Acoustic radiation cutoff of a flexing cylindrical beam

What I want: the damping force per length that sound radiation exerts on a long round beam carrying a flexural wave, and the condition under which this damping vanishes.

1. Premises and conventions

The beam is an infinite circular cylinder of radius a with its axis along z. The fluid around it is unbounded, inviscid and at rest apart from the sound, with density ρ and sound speed c. I keep terms of first order in the motion. The displacement is small compared with a, and the slope of the axis is small compared with 1.

Time dependence is exp(−iωt) with ω > 0, and physical quantities are real parts. The axis moves along x with velocity

u(z,t) = U exp(i(qz − ωt)).

I use cylindrical coordinates r, θ, z, with θ measured from x, and write k = ω/c. The force per length on the beam, along x, defines the impedance Z:

F = −Z u, R = Re Z.

R is the damping coefficient per length. The mean power per length given to the fluid is ½ Re(Z)|U|² = ½R|U|², so a positive R drains the beam.

2. The field equation

Linear momentum balance and the wave equation for the acoustic pressure p are

ρ ∂v/∂t = −∇p, ∇²p = (1/c²) ∂²p/∂t².

On the undisplaced surface r = a the normal velocity of the beam is u cosθ. The rotation of a section moves surface points along z. That motion is tangential, so to first order it does not enter the normal velocity. An inviscid fluid has to match this normal velocity alone.

The drive has the angular factor cosθ and the axial factor exp(iqz), so I set

p = f(r) cosθ exp(i(qz − ωt)).

The wave equation becomes

f″ + f′/r + (κ² − 1/r²) f = 0, κ² = k² − q².

The radial momentum equation at r = a supplies the boundary condition:

−iωρ U = −f′(a), hence f′(a) = iωρ U.

The pressure pushes inward on the surface. Its x component, integrated around the circumference, is

F = −∫₀^2π p cosθ a dθ = −π a f(a) exp(i(qz − ωt)),

because the integral of cos²θ is π. Dividing by −u gives

Z = π a f(a)/U = iπρω a f(a)/f′(a). (A)

3. Fast flexural waves: q < k

Here κ is real, and I take κ > 0. With exp(−iωt), the outgoing solution is f = A H(κr), where H = J₁ + iY₁ is the Hankel function of the first kind and order one. With s = κa, equation (A) reads

Z = iπρωa² H(s)/(s H′(s)). (B)

Here H′ is the derivative with respect to the argument. For the real part I multiply numerator and denominator by the conjugate of H′:

Re[iH/H′] = −Im[H H′*]/|H′|² = (J₁Y₁′ − J₁′Y₁)/|H′|².

The Wronskian of the Bessel functions is J₁Y₁′ − J₁′Y₁ = 2/(πs). Therefore

R = 2ρωa²/(s²|H′(s)|²). (C)

No smallness of ka has been used up to this point.

Now I assume ka ≪ 1. Since q² ≥ 0, κ ≤ k, so s ≪ 1 follows for every q below k. For small s,

J₁′ → 1/2, Y₁ → −2/(πs), Y₁′ → 2/(πs²).

Y₁′ dominates H′, so |H′|² → 4/(π²s⁴). Insertion into (C) gives

R = 2ρωa² · π²s⁴/(4s²) = ½π²ρωa² s²,

and with s² = a²(k² − q²),

R = ½π²ρωa⁴(k² − q²), q < k, ka ≪ 1. (D)

The same limits give H/(sH′) → −1, so the reactive part of (B) is Im Z → −πρωa². A mass m_f per length exerts the force −m_f ∂u/∂t = iωm_f u, which corresponds to Z = −iωm_f. The fluid thus adds the mass m_f = πρa² per length at leading order.

4. Slow flexural waves: q > k

Now κ² is negative. I write γ = √(q² − k²) > 0. The radial equation has the solutions I₁(γr), which grows exponentially with r, and K₁(γr), which decays. The field has to vanish far from the beam, so f = B K₁(γr). With g = γa, equation (A) gives

Z = iπρωa² K₁(g)/(g K₁′(g)). (E)

K₁ and K₁′ are real for real g, so Z is purely imaginary and

R = 0, q > k. (F)

This zero needs no assumption about ka. Since K₁ > 0 and K₁′ < 0, (E) has the form −iωm_f with the positive added mass

m_f = πρa² · [−K₁(g)/(g K₁′(g))].

The bracket tends to 1 as g → 0, which joins the added mass found in section 3. The fluid near the beam takes up energy in one part of the cycle and returns it in another.

At q = k the radial solutions are r and 1/r. The decaying one has f(a)/f′(a) = −a, so Z = −iπρωa² and R = 0. Formula (D) also goes to zero there, so the two branches meet continuously.

5. Where the energy goes

I can obtain (C) a second time from the energy flux. For q < k and large r, |H(κr)|² → 2/(πκr) and f′ → iκf. The radial velocity amplitude is then f′ cosθ/(iωρ) = κf cosθ/(ωρ), in phase with the pressure. The mean power per length through a large cylinder is

P = ½ · πr · |A|² · 2/(πκr) · κ/(ωρ) = |A|²/(ωρ).

The boundary condition fixes A = iωρU/(κH′(s)). Hence

P = ωρ|U|²/(κ²|H′(s)|²) = ½R|U|²,

with R exactly as in (C). The energy lost by the beam is the energy carried to large r.

The far wave has axial wavenumber q and radial wavenumber κ, and κ² + q² = k². It travels at an angle α to the beam axis given by cos α = q/k. As q rises to k, the direction turns toward the axis and the radial wavenumber vanishes. For q > k no real angle satisfies the relation.

6. From a travelling wave to a beam mode

Z depends on q through q² alone. The waves +q and −q therefore have the same Z, and a standing wave U cos(qz) feels the local force −ZU cos(qz) with the same R.

To make this exact for a finite length L, I place the beam between two rigid plane walls at z = 0 and z = L. The walls are perpendicular to the axis and extend without limit sideways. The beam ends slide along them without friction and keep zero slope. The modes are

w ∝ cos(qz), q = nπ/L, n = 1, 2, 3, …

The pressure, also proportional to cos(qz), has ∂p/∂z = 0 at both walls, as rigid walls require. So the infinite-cylinder result applies to this finite model without an end correction.

For the beam I use Euler–Bernoulli bending, with qa ≪ 1, Young's modulus E along the axis, solid density ρ_s and no static axial load. The second moment of a circular section is πa⁴/4. With the leading added mass, the total mass per length is m = πa²(ρ_s + ρ), and the equation of motion for exp(−iωt) is

−mω² − iωR + (πa⁴/4)E q⁴ = 0.

Without R this gives

ω = ½ v a q², v = √(E/(ρ_s + ρ)).

So k = v a q²/(2c), which grows faster than q. Setting k = q defines the cutoff

q_c = 2c/(va), n_c = q_c L/π, k/q = q/q_c = n/n_c. (G)

In this model the modes with n < n_c do not radiate, and those with n > n_c do. The cutoff silences the low modes.

To first order in R/(mω), the complex frequency is ω − iR/(2m). The energy decays as exp(−Rt/m), so the radiation quality factor is Q = mω/R. With (D),

Q = 2(ρ_s + ρ)/(πρκ²a²), κ² = q²[(n/n_c)² − 1]. (H)

7. Numerical illustration: a round silicon microbeam in air

The beam has a = 2 µm and L = 1 mm, with its axis along a cube axis of the crystal. I assume a solid density of 2300 kg/m³, an air density of 1.2 kg/m³ and a sound speed of 340 m/s. The air is treated as the inviscid fluid of section 1, so the Q below belongs to radiation in this model.

For the stiffness I use the compiled values C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018). Under uniaxial stress along the axis, zero lateral stress requires C12 ε_z + (C11 + C12) ε_⊥ = 0. Eliminating ε_⊥ from σ_z = C11 ε_z + 2C12 ε_⊥ gives

E = (C11 − C12)(C11 + 2C12)/(C11 + C12) = 130 GPa.

Then v = 7520 m/s, and (G) gives q_c a = 0.0905 and n_c = 14.40. Mode 14 is the last silent mode, and mode 15 is the first that radiates.

The sound wavenumber k = ω/c is compared with the axial wavenumber q of the beam modes as the mode number varies, for a = 2 µm, L = 1 mm and c = 340 m/s, with the stiffness and densities given above. The curves are drawn through continuous n, and the modes sit at the integers. Below the crossing at n_c, k is smaller than q and the modes are silent; above it, k is larger and they radiate.

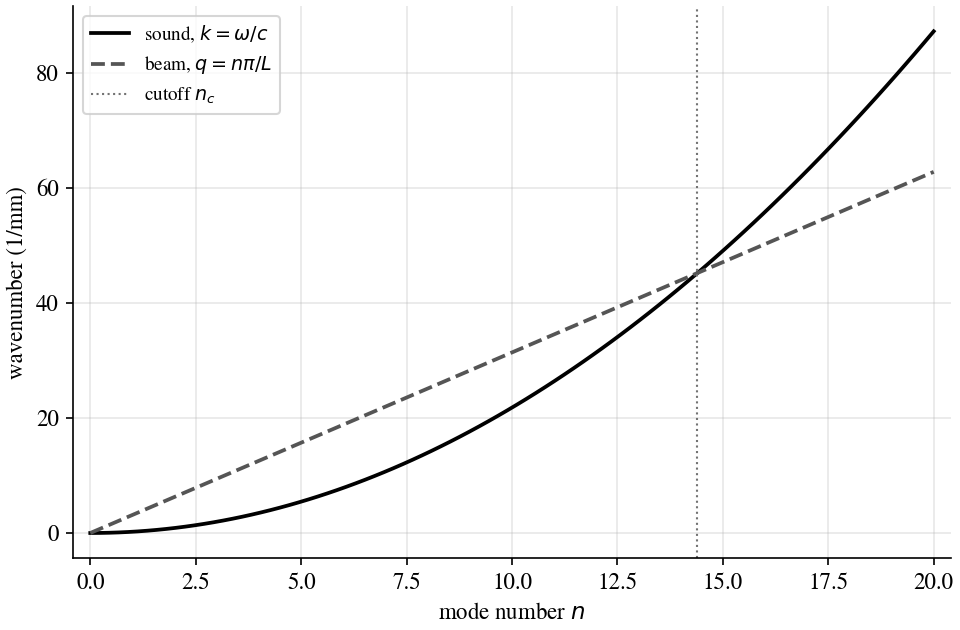

Mode 14 has q = 43.98 mm⁻¹ and k = 42.77 mm⁻¹. Its pressure field is confined near the beam with the radial decay constant γ, where 1/γ = 97.4 µm, and R = 0.

For mode 20 I find:

frequency ω/(2π) = 4.72 MHz
q = 62.8 mm⁻¹
k = 87.3 mm⁻¹
ka = 0.175
κa = 0.121
emission angle α = 44.0° from the axis

Formula (D) gives

R = 1.03 × 10⁻⁵ kg/(m s).

The Hankel-function expression (C), evaluated at the same frequency, gives 1.06 × 10⁻⁵ kg/(m s). The two differ by less than 5 percent. With the mass per length m = 2.89 × 10⁻⁸ kg/m, the radiation quality factor from (D) is

Q = mω/R = 8.32 × 10⁴.